# Gap of CuPt-ordered Ga$_{0.5}$In$_{0.5}$As on InP: the quadratic law in the order parameter

## Problem

A film of Ga$_x$In$_{1-x}$As with $x=1/2$ lies on InP. Its cation planes along $[111]$ alternate between Ga fractions $x+\eta/2$ and $x-\eta/2$. At $x=1/2$ these fractions stay between 0 and 1 for $|\eta|\le 1$. I take $\eta\ge 0$ in the numbers.

I treat the film as a model crystal with these premises:

- Each cation site carries the layer-averaged potential, linear in the Ga fraction of its layer.
- The atoms sit on zinc-blende sites, and no strain splitting is included.
- The disordered film has an assumed gap $E_g(0)=$ 0.800 eV at 300 K.
- The conduction edge at $\Gamma$ couples to one conduction state at the folded $L$ point. This state lies an assumed $D_c=$ 0.6 eV higher, and the assumed coupling at $\eta=1$ is $V_c=$ 0.2 eV.
- The valence triplet at $\Gamma$ couples to one valence doublet at the same $L$ point. This doublet lies an assumed $D_v=$ 1.2 eV lower, and the assumed coupling at $\eta=1$ is $V_v=$ 0.2 eV.
- Spin–orbit coupling acts within the $\Gamma$ triplet after the folding step, with an assumed splitting $\Delta_0=$ 0.35 eV. The distances $D_c$ and $D_v$ are spin-free values.

For the substrate I use the compiled InP gap of 1.35 eV at 300 K (Dahvyd Wing, 2021).

**Find:**

(a) the law for $E_g(\eta)$ to second order, and its coefficient;

(b) the gap and the splitting of the two upper valence levels at $\eta=$ 0.5;

(c) the order parameter of a second film of the same composition, whose made-up gap reading at 300 K is 0.784 eV;

(d) the sum of the conduction and valence offsets to InP for the film in (b).

## Solution

### 1. The ordering potential is linear in η

I write $a$ for the cubic lattice constant and $\mathbf R$ for the cation sites, with the origin on a site of a Ga-rich plane. The ordering wavevector is

$$\mathbf Q=\frac{\pi}{a}(1,1,1).$$

For the primitive translations $\tfrac a2(0,1,1)$, $\tfrac a2(1,0,1)$ and $\tfrac a2(1,1,0)$, the product with $\mathbf Q$ is $\pi$ each time. Hence $e^{i\mathbf Q\cdot\mathbf R}=\pm1$, with the sign alternating from one $(111)$ plane to the next. The Ga fraction on site $\mathbf R$ is therefore

$$c_{\mathbf R}=x+\frac{\eta}{2}e^{i\mathbf Q\cdot\mathbf R}.$$

With $w=v_{\rm Ga}-v_{\rm In}$ for the difference of the site potentials, the crystal potential becomes

$$U_\eta=U_0+\eta W,\qquad W(\mathbf r)=\frac12\sum_{\mathbf R}e^{i\mathbf Q\cdot\mathbf R}\,w(\mathbf r-\mathbf R).$$

Here $U_0$ is the potential of the disordered model crystal, in which each cation site has the average composition.

### 2. What folding and symmetry allow

Shifting the sum by a lattice vector gives $W(\mathbf r+\mathbf R)=e^{i\mathbf Q\cdot\mathbf R}W(\mathbf r)$. Acting on a Bloch state of wavevector $\mathbf k$, $W$ produces a function of wavevector $\mathbf k+\mathbf Q$. Two consequences follow for $\mathbf k=0$:

1. The first-order terms $\langle\Gamma|W|\Gamma\rangle$ vanish, also between different members of the valence triplet.
2. $\Gamma$ couples to the $L$ point at $\mathbf Q$. Because $2\mathbf Q$ is a reciprocal-lattice vector of the zinc-blende crystal, a second action of $W$ leads back to $\Gamma$.

A translation by one primitive vector with $\mathbf Q\cdot\mathbf R=\pi$ turns $W$ into $-W$. The Hamiltonians for $\eta$ and $-\eta$ are thus the same crystal seen from a shifted origin, and their spectra agree. The levels are even in $\eta$.

Evenness alone does not yet make the leading term quadratic. If the $\Gamma$ and $L$ levels coincided, the two-level energies would shift by $\pm|\eta V|$, which is even but linear in $|\eta|$. I therefore need the nonzero distances $D_c$ and $D_v$.

### 3. The conduction edge

I measure energy from the unperturbed $\Gamma$ conduction edge. In the basis of the $\Gamma$ state and the folded $L$ state,

$$H_c=\begin{pmatrix}0&\eta V_c\\ \eta V_c^*&D_c\end{pmatrix}.$$

The lower level is $-s_c$ with $s_c\ge0$, and the characteristic equation reads

$$s_c(s_c+D_c)=\eta^2|V_c|^2,\qquad s_c=\sqrt{\frac{D_c^2}{4}+\eta^2|V_c|^2}-\frac{D_c}{2}.$$

Rewriting the first form as $s_c=\eta^2|V_c|^2/(D_c+s_c)$ shows that, for $\eta V_c\neq0$,

$$\frac{\eta^2|V_c|^2}{D_c}\left(1-\frac{\eta^2|V_c|^2}{D_c^2}\right)<s_c<\frac{\eta^2|V_c|^2}{D_c}.$$

To second order the conduction edge moves down by $\eta^2|V_c|^2/D_c$. The bracket bounds the error.

### 4. The valence edge and the crystal field

$W$ keeps the threefold axis along $[111]$ and the mirror planes that contain it. Under these operations the valence triplet separates into a singlet, polarised along $[111]$, and a doublet. The $L$ doublet couples to the $\Gamma$ doublet with one common constant $V_v$, and symmetry forbids its coupling to the singlet.

The $L$ doublet lies below, so it pushes the $\Gamma$ doublet up. The algebra of step 3 applies with reversed sign of energy. The crystal-field splitting, doublet minus singlet, is then to second order

$$\delta(\eta)=\frac{\eta^2|V_v|^2}{D_v}.$$

Now I add spin–orbit coupling as $\tfrac{2}{3}\Delta_0\,\mathbf L\cdot\mathbf S$, with angular momenta in units of $\hbar$, $L=1$, and the quantisation axis along $[111]$. Energies are measured from the singlet without spin–orbit coupling. The state $|m_L=1,\uparrow\rangle$ does not mix with the others:

$$E_1=\frac{\Delta_0}{3}+\delta.$$

In the basis $|1,\downarrow\rangle$, $|0,\uparrow\rangle$ the Hamiltonian is

$$\begin{pmatrix}\delta-\Delta_0/3&\sqrt2\,\Delta_0/3\\ \sqrt2\,\Delta_0/3&0\end{pmatrix}.$$

I call its upper eigenvalue $E_2$. The time-reversed states repeat these energies. Subtracting gives

$$E_1-E_2=\frac{\Delta_0+\delta}{2}-\frac12\sqrt{\Delta_0^2-\frac23\Delta_0\delta+\delta^2}.$$

The square of $\Delta_0+\delta$ exceeds the radicand by $\tfrac83\Delta_0\delta$. For positive $\Delta_0$ and $\delta$, $E_1$ is therefore the valence edge. It rises by the full $\delta$, while expansion in $\delta/\Delta_0$ gives

$$E_1-E_2=\frac23\,\delta+O(\delta^2/\Delta_0).$$

Both the crystal-field splitting and the leading splitting of the two upper levels scale as $\eta^2$, with coefficients that differ by the factor $2/3$.

### 5. The law and its coefficient: part (a)

The conduction edge falls and the valence edge rises, so

$$\boxed{E_g(\eta)=E_g(0)-\eta^2\,\Delta E,\qquad \Delta E=\frac{|V_c|^2}{D_c}+\frac{|V_v|^2}{D_v}}$$

to second order in $\eta$. The units are eV²/eV = eV.

For the model film:

- conduction part: (0.2 eV)² / (0.6 eV) = 66.7 meV;
- valence part: (0.2 eV)² / (1.2 eV) = 33.3 meV;
- sum: $\Delta E=$ 100 meV.

The conduction part is the larger one for these assumed parameters.

### 6. A partly ordered film: part (b)

At $\eta=$ 0.5 the two kinds of layer have Ga fractions 0.750 and 0.250. The gap reduction is

$\eta^2\Delta E=$ (0.5)² × 100 meV = 25.0 meV,

and the gap is

$E_g=$ 0.800 eV − 0.0250 eV = **0.7750 eV**.

I check this against the full two-level shifts, without the expansion in $\eta$:

- $s_c=$ 16.2 meV;
- $s_v=$ 8.28 meV, from the same formula with $V_v$ and $D_v$;
- gap: 0.7755 eV.

The quadratic law overestimates the reduction by 0.50 meV. The bounds of step 3 allow at most $\eta^4(|V_c|^4/D_c^3+|V_v|^4/D_v^3)=$ 0.52 meV, so the two results agree within the derived error.

For the valence levels I use the second-order crystal field:

$\delta=$ (0.5)² × 33.3 meV = 8.33 meV.

With $\Delta_0=$ 0.35 eV, the square-root formula gives

$E_1-E_2=$ **5.51 meV**,

while the leading term $\tfrac23\delta$ gives 5.56 meV.

### 7. Order parameter from a gap reading: part (c)

The second film has the same composition and temperature, so I use the same $E_g(0)$ and $\Delta E$. Its gap reduction is

0.800 eV − 0.784 eV = 16.0 meV.

Solving the law for $\eta\ge0$,

$$\eta=\sqrt{\frac{E_g(0)-E_g}{\Delta E}},$$

gives $\eta=$ **0.400**. The units cancel under the root. The reading does not fix the sign of $\eta$, because both signs give the same spectrum.

If I solve with the full shifts $s_c+s_v$ instead, I obtain $\eta=$ 0.403. This value is larger: at equal $\eta$ the full reduction is smaller than the quadratic one, and it grows with $\eta$, so the same reading requires more order.

How far can the quadratic law be trusted as the order grows? The figure shows the gap against $\eta$ from the law and from the full two-level shifts, at fixed $E_g(0)=$ 0.800 eV, $D_c=$ 0.6 eV, $D_v=$ 1.2 eV and $V_c=V_v=$ 0.2 eV, with the reading of the second film as a horizontal line. The two curves nearly coincide at small $\eta$ and separate slowly, until at $\eta=1$ the quadratic law lies 7.0 meV below the full result.

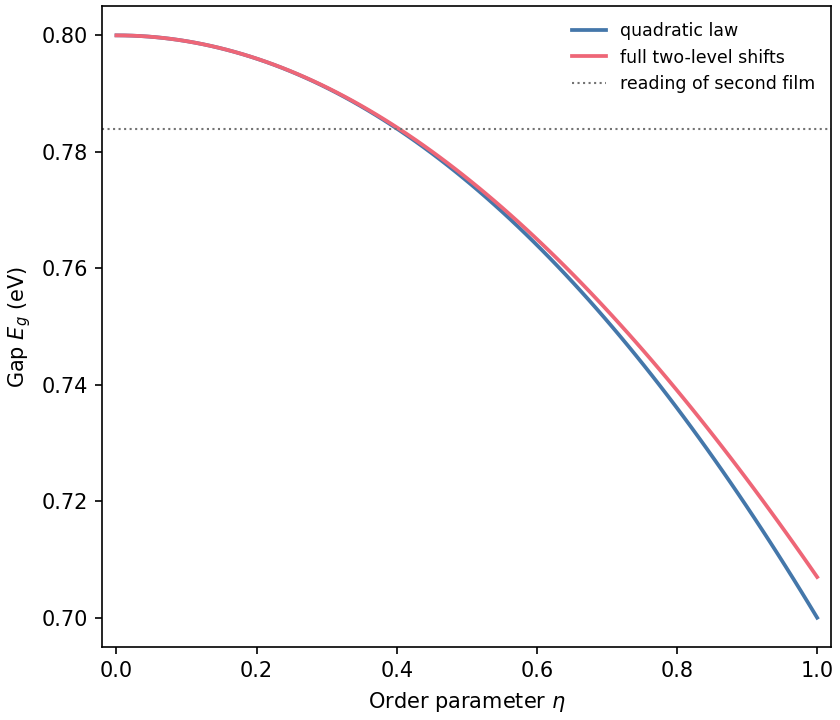

### 8. Offsets to the InP substrate: part (d)

I define the offsets with signs as

$$\Delta E_c^{\rm off}=E_c({\rm InP})-E_c({\rm film}),\qquad \Delta E_v^{\rm off}=E_v({\rm film})-E_v({\rm InP}).$$

Their sum is the difference of the two gaps, whatever the alignment at the interface:

$$\Delta E_c^{\rm off}+\Delta E_v^{\rm off}=E_g({\rm InP})-E_g(0)+\eta^2\Delta E.$$

For the film in (b) this is

1.35 eV − 0.7750 eV = **0.575 eV**.

The disordered model film gives 0.550 eV. Ordering raises the sum by the same 25.0 meV by which it lowers the film gap. The individual offsets would require the interface alignment, which the gaps do not contain.

## Results

| Quantity | Value for the model film |
|---|---|
| Coefficient $\Delta E$ | 100 meV |
| Gap at $\eta=$ 0.5, quadratic law | 0.7750 eV |
| Splitting $E_1-E_2$ at $\eta=$ 0.5 | 5.51 meV |
| Order parameter of the second film, quadratic law | 0.400 |
| Sum of offsets to InP at $\eta=$ 0.5 | 0.575 eV |